Cooper-Nathans resolution ellipsoid and phonon focusing: problems with solutions

Conventions. A three-axis neutron spectrometer is set to wavevectors kᵢ and k_f, with Q₀ = kᵢ − k_f ≠ 0 and ω₀ = ħ(kᵢ² − k_f²)/2m. Deviations from the setting are small and kept to first order. All angular widths are standard deviations in radians. Angles in the scattering plane are positive counterclockwise. Monochromator and analyser turn the beam clockwise, the sample turns it counterclockwise. The sample is a perfect crystal, and its phonons are undamped.

PROBLEM 1. One arm of the spectrometer

A neutron has k = k₀(1 + u) and flies at a small in-plane angle γ to the mean beam next to the sample. The collimator next to the sample has Gaussian width b, the one on the far side of the Bragg crystal has width a, and the crystal has mosaic width η. Find the covariances of u and γ.

Solution. Bragg's law, k = π/(d sin θ), gives u = −cot θ δθ, so δθ = −u tan θ.

At the monochromator the clockwise turn is 2θ. The angle before the crystal is therefore γ + 2δθ = γ − 2u tan θ_M. The reflecting plane bisects the two beam directions, so its tilt is the mean of the two angles, γ − u tan θ_M. At the analyser the angle after the crystal is γ − 2δθ = γ + 2u tan θ_A, and the tilt is γ + u tan θ_A.

Both arms have one form if τ = tan θ_M for the monochromator and τ = −tan θ_A for the analyser. The transmission is proportional to exp(−E/2), with

E = (γ − τu)²/η² + (γ − 2τu)²/a² + γ²/b².

The matrix of E in (u, γ) has the determinant τ²D/(η²a²b²), where D = a² + b² + 4η². Its inverse gives

⟨u²⟩ = [a²b² + η²(a² + b²)]/(τ²D)
⟨uγ⟩ = b²(a² + 2η²)/(τD)
⟨γ²⟩ = b²(a² + 4η²)/D.

PROBLEM 2. Analyser volume

Vertical angles are limited by a Gaussian of width β that does not depend on k_f, and the peak transmission is P. Find V_f = ∫ p_f d³k_f, where p_f is the transmission of the analyser arm.

Solution. To leading order d³k_f = k_f³ du dγ dζ, with ζ the vertical angle. The in-plane Gaussian integral is 2π divided by the root of the determinant in Problem 1, and the vertical one is √(2π) β. Hence

V_f = P (2π)^(3/2) β ηab D^(−1/2) k_f³ cot θ_A.

At fixed P and fixed angular widths, V_f ∝ k_f³ cot θ_A. The incident arm gives Vᵢ ∝ kᵢ³ cot θ_M under the same premises.

PROBLEM 3. The resolution ellipsoid

Let X = (dQ, dω) be the deviation of the transfer from (Q₀, ω₀). Find its distribution R(X).

Solution. With the neutron velocities vᵢ = ħkᵢ/m and v_f = ħk_f/m,

dQ = δkᵢ − δk_f,  dω = vᵢ·δkᵢ − v_f·δk_f.

These are linear combinations of Gaussian variables, so X is Gaussian:

R(X) = R₀ exp(−½ X·M·X),  M = C⁻¹.

Let Σᵢ and Σ_f be the covariance matrices of δkᵢ and δk_f. The two arms are independent, so the blocks of C are

C_QQ = Σᵢ + Σ_f
C_Qω = Σᵢvᵢ + Σ_f v_f
C_ωω = vᵢ·Σᵢvᵢ + v_f·Σ_f v_f.

The surfaces X·M·X = constant are ellipsoids. Integration over X returns the product of the arm volumes, V = VᵢV_f, so R₀ = V √(det M)/(2π)².

PROBLEM 4. Constant-Q scan through a planar dispersion surface

Near Q₀ the phonon frequency is ω_s + g·dQ, with g = ∇ω, and its strength S is constant. Find the intensity as ω₀ is scanned at fixed Q₀, with M and V held constant over the peak.

Solution. A transfer lies on the surface if ω₀ + dω = ω_s + g·dQ. With n = (−g, 1) this reads n·X = ω_s − ω₀. The intensity is

I(ω₀) = S ∫ R(X) δ(n·X − ω_s + ω₀) d⁴X.

Write the delta function as a Fourier integral over s. The Gaussian integral of R exp(−is n·X) is V exp(−½ s² n·M⁻¹·n), and the integral over s then gives

I(ω₀) = S V (2πσ²)^(−1/2) exp[−(ω₀ − ω_s)²/2σ²],  σ² = n·M⁻¹·n.

The area SV does not depend on g. A narrower peak is therefore higher in proportion to 1/σ.

Inserting the blocks of C gives a form that separates the arms:

σ² = (vᵢ − g)·Σᵢ(vᵢ − g) + (v_f − g)·Σ_f(v_f − g).

Each arm contributes through the neutron velocity relative to the phonon group velocity.

PROBLEM 5. The focusing condition

(a) Which slope g gives the least energy width? (b) Which orientation gives the least width perpendicular to the surface?

Solution. (a) Expand σ² = C_ωω − 2g·C_Qω + g·C_QQ g. Since C_QQ is positive definite, the minimum lies at

g* = C_QQ⁻¹C_Qω = −M_Qω/M_ωω,  σ²_min = 1/M_ωω,

where the second forms follow from block inversion. The surface dω = g*·dQ is the set (MX)_ω = 0. The vector MX is normal to the ellipsoid, so this surface cuts the ellipsoid where its tangent plane is parallel to the energy axis.

(b) Divide ω by a fixed reference velocity, so that all components of X have one unit. The perpendicular variance is n·C·n/|n|². It is least when n is the eigenvector of C with the smallest eigenvalue λ, which is the shortest axis of the ellipsoid. The surface then contains the longer axes.

The conditions differ. The Q part of Cn is C_Qω − C_QQ g. It vanishes in (a) and equals −λg in (b), so both can hold together only for g = 0. Alignment with the long axes minimises the perpendicular width, while the energy width of a constant-Q scan is least at g*.

PROBLEM 6. Steep longitudinal branch of silicon

Treat the longitudinal acoustic branch along [100] as linear, with speed v = √(C₁₁/ρ). Use C₁₁ = 165.64 GPa (compiled value, Oses 2018), an assumed density ρ = 2300 kg/m³ and an assumed reciprocal lattice vector G along [100] of length 4.6 Å⁻¹. The phonon has q = 0.2 Å⁻¹ parallel to G and is created by the neutron.

The model spectrometer has k_f = 4 Å⁻¹, Bragg crystals of plane spacing 2 Å, four collimators of width α = 0.005 and mosaics of width η = 0.003. Compare constant-Q scans at |Q| = G + q and |Q| = G − q, taking the dispersion surface as planar over the ellipsoid.

Solution. Step 1, kinematics. The speed is v = 8.49 km/s and the phonon energy is ħvq = 11.2 meV. Energy conservation, kᵢ² = k_f² + 2mvq/ħ, gives kᵢ = 4.63 Å⁻¹. Bragg's law gives tan θ_M = 0.361 and tan θ_A = 0.427.

Step 2, width formula. For a = b = α the covariances of Problem 1 turn the contribution of one arm into

k²α²[½(w∥/τ + w⊥)² + r w⊥²],  r = η²/(α² + 2η²).

Here w is the neutron velocity minus g, w∥ is its component along k, and w⊥ is its component along the direction 90° counterclockwise from k. The vertical direction does not contribute, because w lies in the scattering plane.

Step 3, velocity components. The group velocity is g = ±vQ/|Q|, with the upper sign for G + q. The sample scattering angle φ follows from cos φ = (kᵢ² + k_f² − Q²)/(2kᵢk_f). Projection of Q = kᵢ − k_f on the two beam frames gives

incident arm: w∥ = vᵢ ∓ v(kᵢ − k_f cos φ)/|Q|,  w⊥ = ±v k_f sin φ/|Q|
final arm: w∥ = v_f ∓ v(kᵢ cos φ − k_f)/|Q|,  w⊥ = ±v kᵢ sin φ/|Q|.

Step 4, results. The combination w∥/τ + w⊥ and the standard deviation of the peak are:

At G + q: incident arm −0.466 km/s, final arm −7.50 km/s, ħσ = 0.949 meV.
At G − q: incident arm 15.6 km/s, final arm −5.80 km/s, ħσ = 1.89 meV.

The full widths at half maximum, 2√(2 ln 2) ħσ, are 2.24 meV at G + q and 4.44 meV at G − q. The G + q side is the focused one. Its incident-arm combination is the smaller in magnitude, and this outweighs the larger final-arm combination.

Both scans have the same kᵢ and k_f at the peak, hence the same V. For equal S the focused peak is higher by the factor 1.99.

Step 5, comparison with the optimum. For the ellipsoid at G + q, the best slope g* of Problem 5 would give ħσ_min = ħ/√M_ωω = 0.137 meV. The model branch is wider than this by the factor 6.91, because its slope is not g*.

For both ellipsoids the energy width has its minimum at a positive slope along Q, so the branch at G + q, with slope +v, gives a narrower peak than the branch at G − q, with slope −v. The curves show ħσ for g parallel or antiparallel to Q, with kᵢ = 4.63 Å⁻¹, k_f = 4 Å⁻¹, α = 0.005 and η = 0.003 held fixed. Even the minimum of the G + q curve stays above the horizontal line at ħσ_min, because g* also has a component perpendicular to Q.

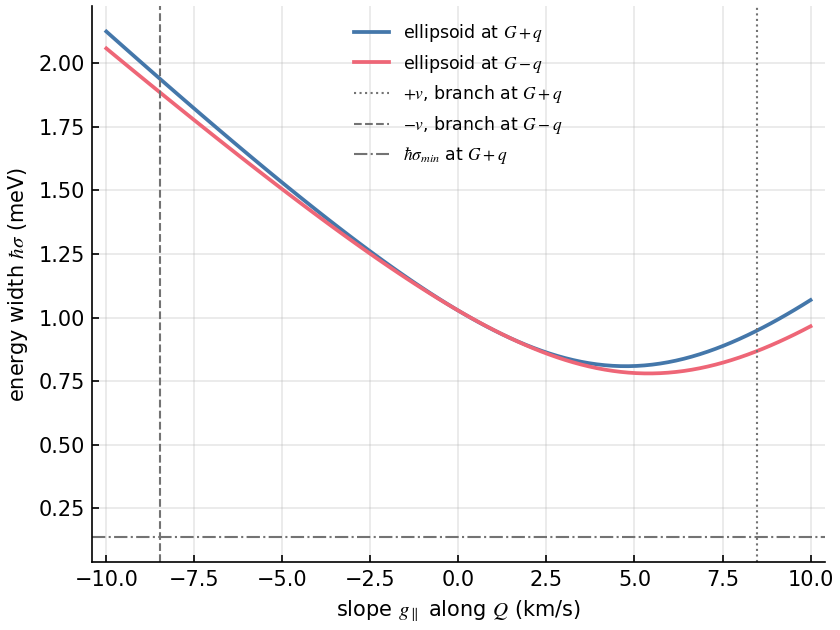

Step 6, analyser volume. At fixed P, and with the same analyser crystal and angular widths, raising k_f from 3 Å⁻¹ to 4 Å⁻¹ multiplies k_f³ cot θ_A, and so V_f, by 3.41.

Answer: σ² = n·M⁻¹·n with n = (−∇ω, 1). For the model silicon branch it gives ħσ = 0.949 meV at G + q and 1.89 meV at G − q.